# Choosing the load for a resistive read divider

**Student:** I have a model HfO₂ cell in a selectorless array. I assume a low-resistance state of 10⁴ Ω and a high-resistance state of 10⁶ Ω. The read voltage is 0.2 V, and a sneak path of 1000 Ω shunts the cell. I need a load resistor. Why not take the average of the two cell resistances?

**Lecturer:** Let's fix the circuit first and leave the sneak path out for now. An ideal source $V$ drives the selected word line. The cell connects that line to the selected bit line, and the load $R_L$ connects the bit line to ground. The output is the bit-line voltage, and the sense amplifier draws no current from it. The cell is ohmic, with resistance $R_1$ or $R_2>R_1>0$. Write $a_i$ for the output in state $i$ divided by $V$:

$$a_i=\frac{R_L}{R_i+R_L}.$$

The swing is $S=V(a_1-a_2)$. It is positive, because the smaller cell resistance gives the higher output.

**Student:** And if I measure across the cell instead?

**Lecturer:** The two voltages add up to $V$, so the change has the same size and the opposite sign. The best load is the same. The claim to prove, with $q=R_2/R_1$, is

$$R_L^{\rm opt}=\sqrt{R_1R_2},\qquad S_{\max}=V\,\frac{\sqrt q-1}{\sqrt q+1}.$$

## First derivation: completing a square

**Student:** You could set a derivative to zero, but that alone wouldn't convince me that the point is a global maximum.

**Lecturer:** Then we'll use no derivative. Put the two fractions over a common denominator:

$$\frac SV=\frac{R_L(R_2-R_1)}{(R_1+R_L)(R_2+R_L)}.$$

Divide numerator and denominator by $R_L$:

$$\frac SV=\frac{R_2-R_1}{R_1+R_2+R_L+R_1R_2/R_L}.$$

The numerator no longer contains the load, so the largest swing belongs to the smallest denominator. The last two terms have the fixed product $R_1R_2$, which lets us write

$$R_L+\frac{R_1R_2}{R_L}=2\sqrt{R_1R_2}+\left(\sqrt{R_L}-\sqrt{\frac{R_1R_2}{R_L}}\right)^2.$$

Since $R_1+R_2+2\sqrt{R_1R_2}=(\sqrt{R_1}+\sqrt{R_2})^2$, the swing is

$$\frac SV=\frac{R_2-R_1}{(\sqrt{R_1}+\sqrt{R_2})^2+\left(\sqrt{R_L}-\sqrt{R_1R_2/R_L}\right)^2}.$$

The second square is never negative. It vanishes when $R_L=\sqrt{R_1R_2}$ and for no other positive load. That is the global maximum you asked for.

**Student:** And the height?

**Lecturer:** Drop the vanished square and factor $R_2-R_1=(\sqrt{R_2}-\sqrt{R_1})(\sqrt{R_2}+\sqrt{R_1})$:

$$\frac{S_{\max}}V=\frac{\sqrt{R_2}-\sqrt{R_1}}{\sqrt{R_2}+\sqrt{R_1}}=\frac{\sqrt q-1}{\sqrt q+1}.$$

For your cell without the sneak path, the best load is 1.00 × 10⁵ Ω and the swing is 164 mV. Your arithmetic mean, 5.05 × 10⁵ Ω, gives 129 mV, which is less.

## Second derivation: following the two outputs

**Student:** That square looks like a trick. Can you get the result from what the outputs do as I turn up the load?

**Lecturer:** Yes. The same current flows through cell and load, so their voltages are in the ratio of their resistances:

$$\frac{a_i}{1-a_i}=\frac{R_L}{R_i}.$$

Use the logarithmic load setting $u=\ln(R_L/R_1)$. Taking logarithms gives

$$\ln\frac{a_1}{1-a_1}=u,\qquad \ln\frac{a_2}{1-a_2}=u-\ln q.$$

Differentiate either equation with respect to $u$. The left side gives $\dfrac{1}{a_i(1-a_i)}\dfrac{da_i}{du}$ and the right side gives 1, so

$$\frac{da_i}{du}=a_i(1-a_i).$$

Both outputs obey the same growth law. Let $s=a_1-a_2$. Subtracting the two laws gives

$$\frac{ds}{du}=a_1-a_2-(a_1^2-a_2^2)=s\,(1-a_1-a_2).$$

**Student:** So the slope vanishes at $a_1+a_2=1$. How do you know that this is a maximum, and that there isn't a second one?

**Lecturer:** Look at the sign. The factor $s$ is positive for every finite positive load. Each $a_i$ rises strictly, from 0 at vanishing load to 1 at infinite load. Their sum therefore rises strictly from 0 to 2 and crosses 1 once. Before the crossing the swing grows, and after it the swing shrinks. The crossing is the one maximum.

**Student:** Then you still owe me the load and the height.

**Lecturer:** At the crossing $a_2=1-a_1$, so the ratio $a_2/(1-a_2)$ is the reciprocal of $a_1/(1-a_1)$. In terms of resistances,

$$\frac{R_L}{R_2}=\frac{R_1}{R_L}\quad\Longrightarrow\quad R_L=\sqrt{R_1R_2}.$$

It follows that $a_1/(1-a_1)=R_L/R_1=\sqrt q$, and hence

$$a_1=\frac{\sqrt q}{1+\sqrt q},\qquad a_2=\frac1{1+\sqrt q},\qquad a_1-a_2=\frac{\sqrt q-1}{\sqrt q+1}.$$

This route also gives you the reference voltage. At the best load the two outputs lie symmetrically about $V/2$, so a reference at $V/2$ leaves half the swing on each side.

## Adding the sneak path

**Student:** My sneak current runs through many other cells. Why may I treat it as one resistor?

**Lecturer:** Let all unselected lines float, and let all other cells be ohmic. The rest of the array then touches the divider at two nodes, the selected word line and the selected bit line. A linear resistor network with two terminals is equivalent to one resistance $R_S$. Current balance at the bit line reads

$$(V-V_{\rm out})\left(\frac1{R_i}+\frac1{R_S}\right)=\frac{V_{\rm out}}{R_L}.$$

This is the old divider with $R_i$ replaced by

$$R_i'=\frac{R_iR_S}{R_i+R_S}.$$

Both derivations carry over with $R_1'$, $R_2'$ and

$$q'=\frac{R_2'}{R_1'}=q\,\frac{R_1+R_S}{R_2+R_S}.$$

The last fraction is below 1 because $R_1<R_2$, so $q'<q$. The maximum swing can be written $V[1-2/(\sqrt q+1)]$, which rises with $q$. The sneak path therefore lowers the best attainable swing.

**Student:** By how much in my case? And can I keep the load I had already chosen?

**Lecturer:** The effective resistances are 909 Ω and 999 Ω, so $q$ falls from 100 to 1.099. Here are the three cases:

| Case | Load (Ω) | Swing (mV) |
|---|---:|---:|
| No sneak path, best load | 1.00 × 10⁵ | 164 |
| Sneak path, load left unchanged | 1.00 × 10⁵ | 0.176 |
| Sneak path, best load | 953 | 4.71 |

Choosing the load again multiplies the swing by 26.7.

The swing $S$ is plotted against the load $R_L$ on logarithmic axes, with and without the sneak path of 1000 Ω, for your cell states of 10⁴ Ω and 10⁶ Ω and a read voltage of 0.2 V. The sneak path lowers the peak and moves it to a smaller load. At the load you had already chosen, the swing with the sneak path is far down the falling side of its curve.

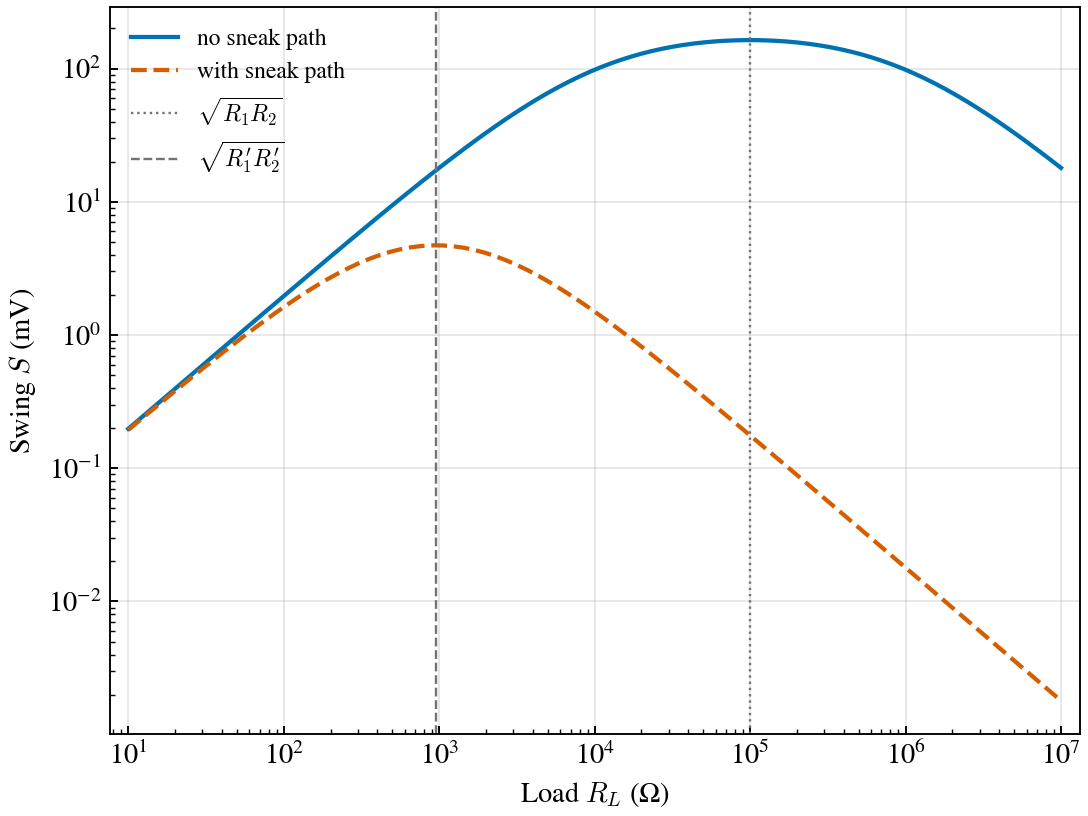

**Student:** Must I then trim the load precisely?

**Lecturer:** Set $R_L=x\sqrt{R_1'R_2'}$ in the denominator of the first derivation. Relative to the maximum, the swing is

$$\frac{S}{S_{\max}}=\frac{(\sqrt{q'}+1)^2}{1+q'+\sqrt{q'}\,(x+1/x)}.$$

Replacing $x$ by $1/x$ changes nothing, so a load twice too large costs as much as one half too small. In your model either error leaves 88.9 % of the maximum swing.

**Student:** Then I'll improve the cell instead. What if the high state were a perfect insulator?

**Lecturer:** Let $R_2\to\infty$ at fixed $R_S$. Then $R_2'\to R_S$ and $q'\to1+R_S/R_1$. The swing rises to 4.76 mV and no further, because the sneak path still conducts when the cell doesn't.

**Student:** So should I lower $R_1$?

**Lecturer:** At fixed $R_S$ that raises the ceiling. But $R_S$ is made of the same kind of cell. Take a square array with $n$ unselected word lines and $n$ unselected bit lines, and put every unselected cell in the low state. By symmetry all unselected bit lines share one potential, and all unselected word lines share another. The sneak current crosses $n$ parallel cells, then $n^2$, then $n$:

$$R_S=R_1\left(\frac2n+\frac1{n^2}\right).$$

With $n=$ 20 this gives 1025 Ω, and with $n=$ 21 it gives 975 Ω, so your 1000 Ω lies between the two. Insert the formula in the ceiling:

$$1+\frac{R_S}{R_1}=\left(1+\frac1n\right)^2,\qquad S_{\max}<V\,\frac{1/n}{2+1/n}=\frac{V}{2n+1}.$$

The cell resistances have dropped out. For this background, neither a lower $R_1$ nor a higher $R_2$ lifts the swing past $V/(2n+1)$, which is 4.88 mV for $n=$ 20.

**Student:** What if the other cells hold different data when I read the two states?

**Lecturer:** Then $R_S$ can differ between the reads, and if it does, the swing formula no longer describes the comparison. The output rises with the total conductance between word line and bit line. To separate the states with one fixed reference, the weakest low-state read must conduct more than the strongest high-state read:

$$\frac1{R_1}+G_{S,\min}>\frac1{R_2}+G_{S,\max},$$

where $G_S=1/R_S$. The spread of $G_S$ must therefore stay below $1/R_1-1/R_2$. Measured against $1/R_S$ at your 1000 Ω, that is 9.90 %. If the whole background switches from the low to the high state, every resistance in the sneak network grows by the factor $q$, and $G_S$ falls by 99 %. That exceeds the allowance, so one fixed reference can't serve both backgrounds.

## What each route assumes

**Student:** If both routes start from the same circuit, in what sense are they independent?

**Lecturer:** They share the physical premises and differ in the mathematics. The shared premises are these:

- The source is ideal, and $V$ is the same in both reads.
- The cell is ohmic in each state, so $R_1$ and $R_2$ don't depend on the voltage left across the cell.
- The load is ohmic and the same in both reads.
- The output is read in the steady state, and no current is drawn from it.
- With a sneak path, the unselected lines float, the other cells are ohmic, and $R_S$ is the same in both reads.

**Student:** And beyond those?

**Lecturer:** The first route needs positive resistances and the fact that a real square isn't negative. It needs neither a derivative nor a continuous load variable. It therefore also ranks a short list of available resistors: the best one has the smallest $x+1/x$, which means the smallest $|\ln x|$.

The second route treats the load as a continuous variable and differentiates the outputs with respect to it. It uses the growth law and the strict rise of $a_1+a_2$, and it never forms the product $(R_1+R_L)(R_2+R_L)$.

**Student:** So for my array I fit 953 Ω and put the reference at 100 mV?

**Lecturer:** Yes, for the background that gives 1000 Ω. Each state then lies 2.36 mV from the reference, and the sense amplifier's offset must be smaller than that.